# Saturation of the channelled dose by self-produced damage

**Conventions.** A beam enters a crystal parallel to a low-index axis. The dose $\Phi$ is the number of incident ions per unit area. Depth $z$ is measured from the surface, and $0\le z\le L$ is the entrance layer. An ion counts as channelled if it is still in a channel at $z=L$. Three quantities are distinguished:

- the instantaneous channelled fraction $f(\Phi)$, the probability that an ion arriving after dose $\Phi$ is channelled;
- the channelled dose $\Phi_{\rm ch}(\Phi)$, the number of channelled ions per unit area accumulated so far;
- the channelled share $F=\Phi_{\rm ch}/\Phi$ of the total dose.

**Premises.**

- **(A)** A fraction $f_0$ of the ions, $0<f_0<1$, is captured into channels at the surface, independently of dose.
- **(B)** Displaced atoms sit at random, uncorrelated positions. Each removes a channelled ion with a cross section $\sigma$ that is constant through the layer. There is no other dechannelling in the layer and no return into a channel.
- **(C)** The crystal starts undamaged. Each incident ion leaves on average $\nu$ lasting displaced atoms in the layer, independently of dose, of dose rate and of whether it is channelled.

## Problem 1. Instantaneous channelled fraction

Find $f(\Phi)$. Does it depend on how the damage is distributed over the layer?

**Solution.** Let $n_d(z)$ be the density of displaced atoms and $S(z)$ the probability that a captured ion is still in its channel at depth $z$. By (B), a slab $dz$ removes the ion with probability $\sigma n_d\,dz$:

$$\frac{dS}{dz}=-\sigma n_d(z)\,S,\qquad S(0)=1 .$$

Integrate across the layer and use $f=f_0S(L)$ from (A):

$$f=f_0\,e^{-\sigma D},\qquad D=\int_0^L n_d(z)\,dz . \tag{1}$$

The damage enters through its areal density $D$, so the shape of its profile drops out. By (C), $D=\nu\Phi$, and

$$f(\Phi)=f_0\,e^{-\beta\Phi},\qquad \beta=\nu\sigma . \tag{2}$$

The coefficient $\beta$ is an area: the summed dechannelling cross section that one ion leaves behind.

## Problem 2. Accumulated channelled dose

(a) Find $\Phi_{\rm ch}(\Phi)$ and its limit at large dose.
(b) At what dose has it reached a fraction $p$ of that limit?
(c) By what factor does it grow when the dose is doubled?

**Solution.** (a) The increment $d\Phi'$ meets the damage left by the preceding dose $\Phi'$ and contributes $f(\Phi')\,d\Phi'$. Hence

$$\Phi_{\rm ch}=\int_0^\Phi f_0\,e^{-\beta\Phi'}\,d\Phi'=\frac{f_0}{\beta}\left(1-e^{-\beta\Phi}\right). \tag{3}$$

The slope $f$ is positive and decreasing, so $\Phi_{\rm ch}$ rises, stays below its initial tangent $f_0\Phi$, and saturates at

$$\Phi_{\rm sat}=\frac{f_0}{\beta}=\frac{f_0}{\nu\sigma}. \tag{4}$$

The initial tangent meets the saturation level at $\Phi=1/\beta$, which is therefore the crossover dose.

(b) Setting $1-e^{-\beta\Phi_p}=p$ gives

$$\Phi_p=\frac1\beta\ln\frac1{1-p}, \tag{5}$$

independent of $f_0$.

(c) Since $1-e^{-2\beta\Phi}=(1-e^{-\beta\Phi})(1+e^{-\beta\Phi})$,

$$\frac{\Phi_{\rm ch}(2\Phi)}{\Phi_{\rm ch}(\Phi)}=1+e^{-\beta\Phi}. \tag{6}$$

The factor falls from 2 at low dose to 1 at high dose. Two channelled doses, at $\Phi$ and $2\Phi$, thus determine $\beta$ through (6) and then $f_0$ through (3).

## Problem 3. Share of the total dose

Find $F$, its limiting forms and its logarithmic slope. Compare it with $f$.

**Solution.** With $x=\beta\Phi$, equation (3) gives

$$F=f_0\,\frac{1-e^{-x}}{x}. \tag{7}$$

The limiting forms are

$$F=f_0\left[1-\frac x2+O(x^2)\right]\quad(x\to0),\qquad F\simeq\frac{f_0}{\beta\Phi}\quad(x\gg1).$$

By (7), $F$ lies below the second form by the fraction $e^{-x}$ of that form. The logarithmic slope is

$$\frac{d\ln F}{d\ln\Phi}=\frac{x}{e^x-1}-1 .$$

Because $e^x-1>x$ for $x>0$, the slope lies between $-1$ and $0$. It tends to $0$ at low dose and to $-1$ at high dose. The same inequality gives

$$\frac Ff=\frac{e^x-1}{x}>1 .$$

So $f$ dies exponentially, while $F$ finally falls as $1/\Phi$: the ions channelled early remain in the count and are diluted by the later dose.

## Problem 4. Channelled ions that do less damage

Modify (C): a channelled ion leaves $\eta\nu$ displaced atoms in the layer, with $0\le\eta<1$, and every other ion leaves $\nu$. Do saturation and the $1/\Phi$ law survive?

**Solution.** Put $q=1-\eta$ and keep $\beta=\nu\sigma$. The damage now grows as

$$\frac{dD}{d\Phi}=\nu(1-f)+\eta\nu f=\nu(1-qf).$$

Equation (1) does not use (C) and still holds. Differentiating it,

$$\frac{df}{d\Phi}=-\beta f\,(1-qf).$$

For $y=1/f$ this is linear, $dy/d\Phi=\beta(y-q)$, with $y(0)=1/f_0$. Therefore

$$f=\frac{f_0\,e^{-\beta\Phi}}{1-qf_0\left(1-e^{-\beta\Phi}\right)} .$$

The derivative of the denominator is $-q\beta$ times the numerator, so

$$\Phi_{\rm ch}=-\frac1{q\beta}\ln\left[1-qf_0\left(1-e^{-\beta\Phi}\right)\right].$$

For $q\to0$ this returns (3). Since $qf_0<1$, the limit at large dose is finite:

$$\Phi_{\rm sat}^{(\eta)}=\frac1{q\beta}\ln\frac1{1-qf_0}. \tag{8}$$

Saturation survives, and with it $F\simeq\Phi_{\rm sat}^{(\eta)}/\Phi$. From $-\ln(1-u)>u$ for $0<u<1$ it follows that (8) exceeds (4).

## Problem 5. Capture fraction and cross section

An ion of atomic number $Z_1$ and energy $E$ moves at a small angle $\psi$ to strings of atoms of atomic number $Z_2$. The atoms have spacing $d$ along a string and number density $n$. Take Lindhard's standard potential

$$V(R)=K\left[\frac1R-\frac1{\sqrt{R^2+c^2}}\right],\qquad K=\frac{Z_1Z_2e_0^2}{4\pi\varepsilon_0},$$

$$c=\sqrt3\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $R$ is the ion–atom distance, $e_0$ the elementary charge and $a_0$ the Bohr radius. The model is defined as follows.

- Motion is classical and nonrelativistic, with $E$ held at its entry value.
- One string acts at a time, through its continuum potential $U(r)$ at distance $r$. The transverse energy $E\psi^2+U(r)$ is conserved between collisions with displaced atoms.
- An ion is in a channel if it cannot come closer to a string than $r_c=\max(r_1,\rho)$. Here $r_1$ is the closest approach at the angle $\psi=r_1/d$ (Lindhard's continuum criterion), and $\rho$ is the root-mean-square thermal displacement transverse to the string.
- A displaced atom dechannels an ion if its deflection, in the impulse approximation, exceeds the critical angle $\psi_c$ defined by $E\psi_c^2=U(r_c)$. Smaller deflections are dropped.

Find $f_0$ and $\sigma$.

**Solution.** Average $V$ along the string:

$$U(r)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz=\frac Kd\ln\left(1+\frac{c^2}{r^2}\right).$$

An ion with angle $\psi$ far from the string turns where $U=E\psi^2$. Hence

$$\frac{Er_1^2}{d^2}=\frac Kd\ln\left(1+\frac{c^2}{r_1^2}\right),\qquad \psi_c=\sqrt{\frac{U(r_c)}{E}} . \tag{9}$$

In the first equation the left side rises from zero and the right side falls from infinity, so the root is unique.

An ion entering parallel to the axis at distance $r$ has transverse energy $U(r)$ and is captured if $r>r_c$. There are $nd$ strings per unit area, each excluding a disc of area $\pi r_c^2$. For discs that do not overlap,

$$f_0=1-\pi nd\,r_c^2 . \tag{10}$$

A displaced atom passed at impact parameter $b$ transfers the transverse momentum $-(d/v)\,U'(b)$, where $v$ is the ion's speed. Dividing by the ion's momentum $2E/v$ gives the deflection

$$\theta(b)=-\frac{d}{2E}\,U'(b)=\frac{Kc^2}{E\,b\,(b^2+c^2)} .$$

This decreases with $b$, so dechannelling occurs for $b<b_c$, where

$$b_c\left(b_c^2+c^2\right)=\frac{Kc^2}{E\psi_c},\qquad \sigma=\pi b_c^2 . \tag{11}$$

## Problem 6. Boron into silicon

Boron ($Z_1$ = 5) of 30 keV enters silicon ($Z_2$ = 14, atomic mass $M$ = 28.09 amu) along $\langle100\rangle$ at $T$ = 300 K. The Debye temperature is $\Theta$ = 645 K (compiled value, Råsander 2015). Model the target as a diamond lattice with these assumed parameters:

- cube edge $a$ = 0.54 nm;
- layer thickness $L$ = 100 nm;
- $\nu$ = 30 lasting displaced atoms per ion at this energy and temperature.

The results below are those of this model.

(a) Find $f_0$, $\sigma$ and $\beta$.
(b) Find the saturation level and the dose that gives the fraction $p$ = 0.9 of it. Repeat the saturation level for an assumed $\eta$ = 0.25.
(c) Check that the layer has enough atoms for saturation to be approached under (C).
(d) Tabulate $f$, $\Phi_{\rm ch}$ and $F$ under (C) from 10¹³ to 10¹⁶ cm⁻².

**Solution.** (a) The diamond lattice has $n=8/a^3$. Along $\langle100\rangle$, $d=a$, and the strings form a square net of spacing $a/\sqrt8$ = 0.191 nm. The potential has $K$ = 101 eV nm and $c$ = 0.0275 nm. Equation (9) gives $r_1$ = 0.0318 nm.

A harmonic mode of frequency $\omega$ has mean-square amplitude $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$. Average over the Debye spectrum, with weight $3t^2\,dt$ for $t=\hbar\omega/k_B\Theta$, and add the two transverse directions:

$$\rho^2=\frac{3\hbar^2}{Mk_B\Theta}\int_0^1 t\coth\frac{t\,\Theta}{2T}\,dt .$$

This gives $\rho$ = 0.00916 nm, smaller than $r_1$. So $r_c=r_1$ and $\psi_c$ = 3.37°. The diameter $2r_c$ is less than the string spacing, so (10) applies: $f_0$ = 0.913.

From (11), $b_c$ = 0.0280 nm and $\sigma$ = 2.46 × 10⁻¹⁷ cm². Then $\beta=\nu\sigma$ = 7.38 × 10⁻¹⁶ cm², and the crossover dose is $1/\beta$ = 1.35 × 10¹⁵ cm⁻².

(b) Equation (4) gives $\Phi_{\rm sat}$ = 1.24 × 10¹⁵ cm⁻², and (5) gives $\Phi_p$ = 3.12 × 10¹⁵ cm⁻². With $\eta$ = 0.25, equation (8) gives 2.08 × 10¹⁵ cm⁻², higher by a factor of 1.69.

(c) The layer holds $nL$ atoms per unit area. Premise (C) therefore requires $\nu\Phi\le nL$, that is, $\Phi\le$ 1.69 × 10¹⁶ cm⁻². At this bound the channelled dose falls short of $\Phi_{\rm sat}$ by the fraction $e^{-\sigma nL}$ = 3.7 × 10⁻⁶. Both $\Phi_p$ and the doses of part (d) lie below the bound.

(d) From (2), (3) and (7):

| $\Phi$ (cm⁻²) | $\beta\Phi$ | $f$ | $\Phi_{\rm ch}$ (cm⁻²) | $F$ |
|---|---|---|---|---|
| 10¹³ | 0.00738 | 0.906 | 9.10 × 10¹² | 0.910 |
| 10¹⁴ | 0.0738 | 0.848 | 8.80 × 10¹³ | 0.880 |
| 10¹⁵ | 0.738 | 0.436 | 6.46 × 10¹⁴ | 0.646 |
| 5 × 10¹⁵ | 3.69 | 0.0228 | 1.21 × 10¹⁵ | 0.241 |
| 10¹⁶ | 7.38 | 5.68 × 10⁻⁴ | 1.24 × 10¹⁵ | 0.124 |

Between the first two rows a tenfold dose multiplies the channelled dose by 9.68. Between the last two rows the dose doubles, but by (6) the channelled dose grows by 2.5 %, and its share is multiplied by 0.512, close to one half. In the last row the channelled dose is within 0.062 % of $f_0/\beta$, and the share $F$ = 0.124 lies within the same percentage of the asymptote $f_0/(\beta\Phi)$.

Equation (3), which gives the tabulated $\Phi_{\rm ch}$, is plotted on logarithmic axes for $f_0$ = 0.913 and $\beta$ = 7.38 × 10⁻¹⁶ cm², together with the result of Problem 4 for $\eta$ = 0.25. Under (C) the channelled dose follows the initial tangent $f_0\Phi$, bends over around the crossover dose $1/\beta$ = 1.35 × 10¹⁵ cm⁻² and levels off at $\Phi_{\rm sat}$ = 1.24 × 10¹⁵ cm⁻². When channelled ions do less damage, the curve starts along the same tangent and still saturates, at a level higher by a factor of 1.69.

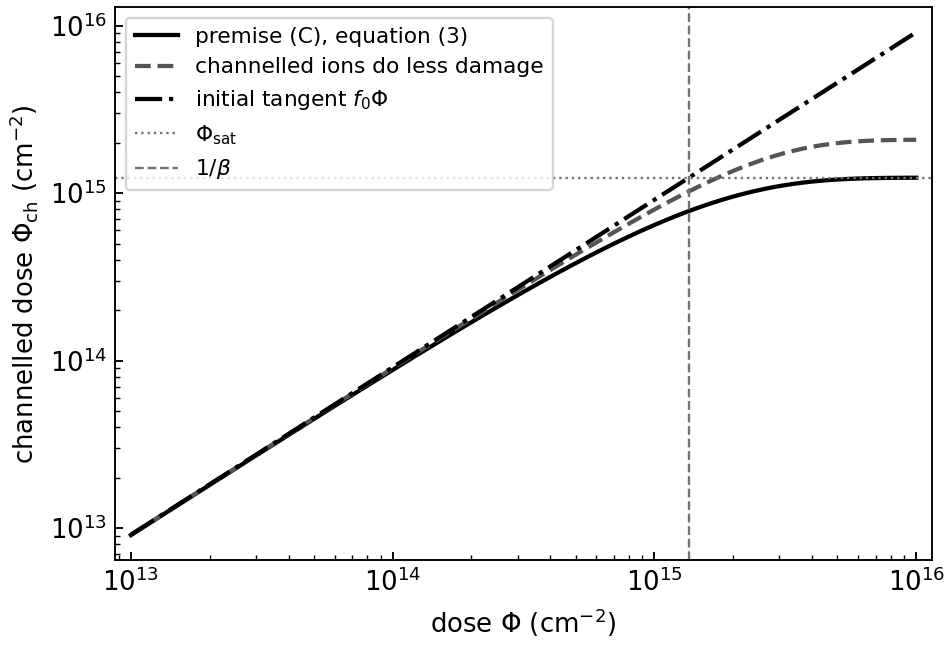

